# Logarithmic strain broadening by dislocations

**Problem.** A crystal contains straight dislocations of density $\rho$, Burgers vector length $b$ and contrast factor $C$, randomly placed, with fields that are cut off at large distance. Derive the mean square strain over a length $L$ and the strain Fourier coefficient of a reflection with plane spacing $d$, for $L$ much smaller than the cut-off. Evaluate the coefficient for the 111 reflection of a model copper film with $\rho=$ 10¹⁵ m$^{-2}$.

## 1. Premises and conventions

1. Scattering is kinematic. The unit vector $\mathbf n$ is normal to the reflecting planes, and $\mathbf g=\mathbf n/d$. A column is a segment of length $L$ along $\mathbf n$. If $\varepsilon(L)$ is the mean of the normal strain $\varepsilon_{nn}$ along the column, the strain coefficient is
$$A(L)=\left\langle \exp\left(2\pi i L\,\varepsilon(L)/d\right)\right\rangle .$$
The average runs over column positions and is set equal to the ensemble average. The size coefficient is a separate factor and is left aside. If a column crosses the cut surface of a dislocation, the displacement jumps by a lattice vector $\mathbf b$. Since $\mathbf g\cdot\mathbf b$ is an integer, the phase factor is unchanged.

2. Elasticity is linear. In the plane perpendicular to a straight dislocation, with polar coordinates $r,\varphi$ about the line,
$$\varepsilon_{nn}=\pm\frac{b}{2\pi r}f(\varphi),\qquad C=\frac1\pi\int_0^{2\pi}f(\varphi)^2\,d\varphi .$$
The function $f$ is periodic and continuously differentiable. The second equation defines the contrast factor, and $C>0$ is taken first.

3. Restricted randomness is modelled as follows. The lines are parallel, their positions in the perpendicular plane form a Poisson process of density $\rho$, and both signs are independent and equally probable. A column is strained by the dislocations within a distance $R$ of its midpoint; the fields of more distant ones are taken to cancel.

## 2. Average over the dislocations

Let $e(\mathbf r)$ be the mean strain along the column due to one positive dislocation, where $\mathbf r$ leads from the line to the column midpoint in the perpendicular plane. The number $N$ of contributing dislocations is Poisson distributed with mean $M=\rho\pi R^2$.

**Mean square strain.** The strain is $\sum_j\sigma_j e(\mathbf r_j)$ with $\sigma_j=\pm1$. Independent signs give $\langle\sigma_j\sigma_k\rangle=0$ for $j\ne k$, so the cross terms vanish:
$$\langle\varepsilon(L)^2\rangle=M\,\frac{1}{\pi R^2}\int_{r<R}e^2\,d^2r=\rho\int_{r<R}e(\mathbf r)^2\,d^2r. \tag{1}$$

**Fourier coefficient.** One dislocation contributes the phase $\pm\Phi$ with $\Phi=2\pi L e/d$. Averaging over its sign and position gives the factor
$$q=\frac1{\pi R^2}\int_{r<R}\cos\Phi\,d^2r .$$
For $N$ independent dislocations the factor is $q^N$. Hence
$$A(L)=\sum_{N=0}^{\infty}e^{-M}\frac{M^N}{N!}q^N=e^{-M(1-q)},$$
$$-\ln A(L)=\rho\int_{r<R}(1-\cos\Phi)\,d^2r. \tag{2}$$

No Gaussian distribution of strain has been assumed.

## 3. Origin of the logarithm

Let $\mathbf m$ be the projection of $\mathbf n$ on the perpendicular plane, so $|\mathbf m|\le1$. If $\mathbf m=0$, the column is parallel to the line, the strain field does not vary along it and $\varepsilon_{nn}=0$; then $C=0$. For $C>0$, therefore, $\mathbf m\neq0$.

Measure distances in units of $L$, with $\mathbf r=L\mathbf t$ and $t=|\mathbf t|$. Then
$$L\,e=\frac{b}{2\pi}h(\mathbf t),\qquad h(\mathbf t)=\int_{-1/2}^{1/2}\frac{f(\varphi_s)}{|\mathbf t+s\mathbf m|}\,ds,$$
where $\varphi_s$ is the polar angle of $\mathbf t+s\mathbf m$. The function $h$ contains neither $L$ nor $R$.

**Near region, $t<1$.** Since $f$ is bounded, $|h|$ is at most a constant times $\int ds/|\mathbf t+s\mathbf m|$. This integral diverges no faster than logarithmically at the column, and the square of a logarithm is integrable there. The near region therefore contributes a finite number to $\int h^2d^2t$.

**Far region, $t\ge1$.** Every point $\mathbf t+s\mathbf m$ lies at least $t/2$ from the line. The gradient of $f/t$ is of order $t^{-2}$, hence
$$h=\frac{f(\varphi)}t+O(t^{-2}),\qquad h^2=\frac{f(\varphi)^2}{t^2}+O(t^{-3}).$$
The leading term gives
$$\int_1^{R/L}\frac{t\,dt}{t^2}\int_0^{2\pi}f^2\,d\varphi=\pi C\ln\frac RL .$$
The remainder gives a convergent integral whose missing tail beyond $R/L$ is $O(L/R)$. Together,
$$\int_{t<R/L}h^2\,d^2t=\pi C\left[\ln\frac RL+k+O\left(\frac LR\right)\right], \tag{3}$$
with a number $k$ independent of $L$ and $R$.

Insert $e=bh/(2\pi L)$ and $d^2r=L^2d^2t$ into (1). The factors $L^2$ cancel:
$$\langle\varepsilon(L)^2\rangle=\rho\,\frac{b^2}{4\pi^2}\,\pi C\left[\ln\frac RL+k+O\left(\frac LR\right)\right].$$
With $R_\varepsilon=R\,e^{k}$ and the terms that vanish as $L/R\to0$ omitted,
$$\boxed{\langle\varepsilon(L)^2\rangle=\frac{\rho Cb^2}{4\pi}\ln\frac{R_\varepsilon}{L}}\tag{4}$$

## 4. The strain coefficient

The phase is $\Phi=bh/d$. In the near region $1-\cos\Phi$ lies between 0 and 2, so its integral is finite. In the far region $\Phi=O(t^{-1})$, and $1-\cos\Phi=\Phi^2/2+O(\Phi^4)$ gives
$$1-\cos\Phi=\frac{b^2}{2d^2}\frac{f(\varphi)^2}{t^2}+O(t^{-3}).$$
The argument that led to (3) now gives
$$-\ln A=\rho L^2\frac{b^2}{2d^2}\,\pi C\left[\ln\frac RL+k_g+O\left(\frac LR\right)\right].$$
The number $k_g$ depends on $b/d$ and $f$, but not on $L$ or $R$. With $R_e=R\,e^{k_g}$ and the same omission,
$$\boxed{A(L)=\exp\left[-\frac{\pi}{2}\,\frac{\rho Cb^2L^2}{d^2}\,\ln\frac{R_e}{L}\right]}\tag{5}$$

**Relation between the two cut-offs.** Because $1-\cos\Phi\le\Phi^2/2$, one has $k_g\le k$ and $R_e\le R_\varepsilon$. Their ratio does not depend on $L$, so $\ln(R_\varepsilon/L)$ and $\ln(R_e/L)$ have the ratio 1 in the limit $L/R\to0$. To leading logarithm a single outer cut-off $R_e$ therefore serves in (4) and (5), and
$$-\ln A=\frac{2\pi^2L^2}{d^2}\langle\varepsilon(L)^2\rangle .$$

**Several line directions.** For independent families $j$, each satisfying the premises, the exponents add. Equation (5) keeps its form with
$$\rho=\sum_j\rho_j,\qquad C=\frac1\rho\sum_j\rho_jC_j,\qquad \ln R_e=\frac{\sum_j\rho_jC_j\ln R_{e,j}}{\sum_j\rho_jC_j}.$$
Here lengths under logarithms are measured in one common unit. A family with $f=0$ has $e=0$ and adds nothing.

## 5. Check by a closed case

Take a screw dislocation in an isotropic medium, with $\mathbf n$ at angle $\psi$ to the line. Its displacement is $u_z=b\theta/2\pi$, where $\theta$ is the polar angle. Thus $f$ has amplitude $\sin\psi\cos\psi$ and varies sinusoidally, so $C=\sin^2\psi\cos^2\psi$. The phase is
$$\Phi=\frac{b\cos\psi}{d}\,\Delta\theta,$$
where $\Delta\theta$ is the angle that the projected column subtends at the dislocation. Choose $b\cos\psi=d$, so $\Phi=\Delta\theta$.

The projected column has half-length $c=\tfrac12L\sin\psi$. Let $r_1,r_2$ be the distances from the dislocation to its ends. The scalar product of the two connecting vectors gives $\cos\Delta\theta=(r^2-c^2)/(r_1r_2)$. In elliptic coordinates $x=c\cosh\mu\cos\nu$, $y=c\sinh\mu\sin\nu$,
$$r_1r_2=c^2(\cosh^2\mu-\cos^2\nu),\qquad d^2r=r_1r_2\,d\mu\,d\nu,$$
$$r^2-c^2=c^2(\cosh^2\mu+\cos^2\nu-2).$$
Subtraction leaves
$$(1-\cos\Delta\theta)\,d^2r=2c^2\sin^2\nu\,d\mu\,d\nu .$$
The integral over $\nu$ is $2\pi c^2$. On the circle $r=R$, $c\sinh\mu\le R\le c\cosh\mu$, so $\mu=\ln(2R/c)+O(c^2/R^2)$. Equation (2) becomes, as $L/R\to0$,
$$-\ln A=2\pi\rho c^2\ln\frac{2R}{c}=\frac\pi2\rho L^2\sin^2\psi\,\ln\frac{4R}{L\sin\psi}.$$
Since $Cb^2/d^2=\sin^2\psi$ here, this is (5) with $R_e=4R/\sin\psi$.

## 6. Contrast factor for the copper model

The model film contains perfect screw dislocations with $\mathbf b=\tfrac a2\langle110\rangle$, where $a$ is the lattice parameter. The six line directions are assumed equally populated.

For a line $z\parallel[110]$, take $x\parallel[1\bar10]$ and $y\parallel[001]$. With $u_z(x,y)$ as the sole displacement, Hooke's law for a cubic crystal gives
$$\sigma_{xz}=C'\,\partial_xu_z,\qquad \sigma_{yz}=C_{44}\,\partial_yu_z,\qquad C'=\tfrac12(C_{11}-C_{12}).$$
Equilibrium requires $C'\partial_x^2u_z+C_{44}\partial_y^2u_z=0$. With $\lambda=\sqrt{C'/C_{44}}$, the solution with Burgers vector $b$ and no line force is $b/2\pi$ times the polar angle of the point $(x,\lambda y)$. Differentiation and $\varepsilon_{nn}=n_z(n_x\partial_x+n_y\partial_y)u_z$ give
$$f=\frac{\lambda n_z(n_y\cos\varphi-n_x\sin\varphi)}{\cos^2\varphi+\lambda^2\sin^2\varphi}.$$
For positive $p,s$,
$$\int_0^{2\pi}\frac{d\varphi}{p\cos^2\varphi+s\sin^2\varphi}=\frac{2\pi}{\sqrt{ps}} .$$
Its derivatives with respect to $p$ and $s$, taken at $p=1$, $s=\lambda^2$, supply the two squared terms of $f^2$; the mixed term integrates to zero. Hence
$$C_j=n_z^2\left(\lambda n_y^2+\frac{n_x^2}{\lambda}\right).$$

For $\mathbf n\parallel[111]$, the lines $[110],[101],[011]$ have $n_z^2=2/3$, $n_y^2=1/3$, $n_x=0$, so $C_j=2\lambda/9$. The other three are perpendicular to $\mathbf n$ and have $C_j=0$. The mean over six is
$$C=\frac\lambda9 .$$
The three active families are related by rotation about $[111]$, so with a common $R$ they share one $R_e$. Finally $b=a/\sqrt2$ and $d=a/\sqrt3$ give $b^2/d^2=3/2$; the lattice parameter cancels.

## 7. Numerical illustration

The compiled room-temperature values listed by D. N. Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. They give $\lambda=$ 0.558 and $C=$ 0.0620. The outer cut-off is assumed to be $R_e=$ 300 nm. Equation (5) becomes
$$-\ln A=\frac{\pi}{12}\,\rho\lambda L^2\ln\frac{R_e}{L}.$$

| $L$ (nm) | $-\ln A$ | $A$ |
|---|---|---|
| 10 | 0.0497 | 0.952 |
| 20 | 0.158 | 0.854 |

Both lengths are below one tenth of $R_e$. Doubling $L$ multiplies the exponent by 3.18, less than the factor 4 of a purely quadratic law, because the logarithm decreases with $L$.

The column length $L$ is varied up to one tenth of $R_e$ in the plot of the 111 strain coefficient $A$, with $\rho=$ 10¹⁵ m$^{-2}$ and $R_e=$ 300 nm held fixed. The curve from (5) is compared with a purely quadratic exponent that is matched to it at $L=$ 10 nm. Beyond this length the quadratic law falls increasingly below (5).

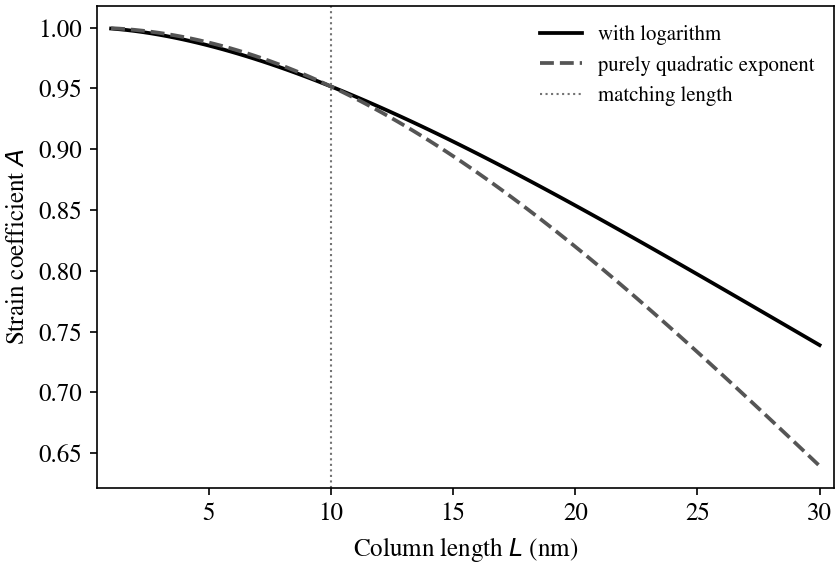

**Answer.** For the model copper film, the 111 strain coefficient at $L=$ 20 nm is $A=$ 0.854.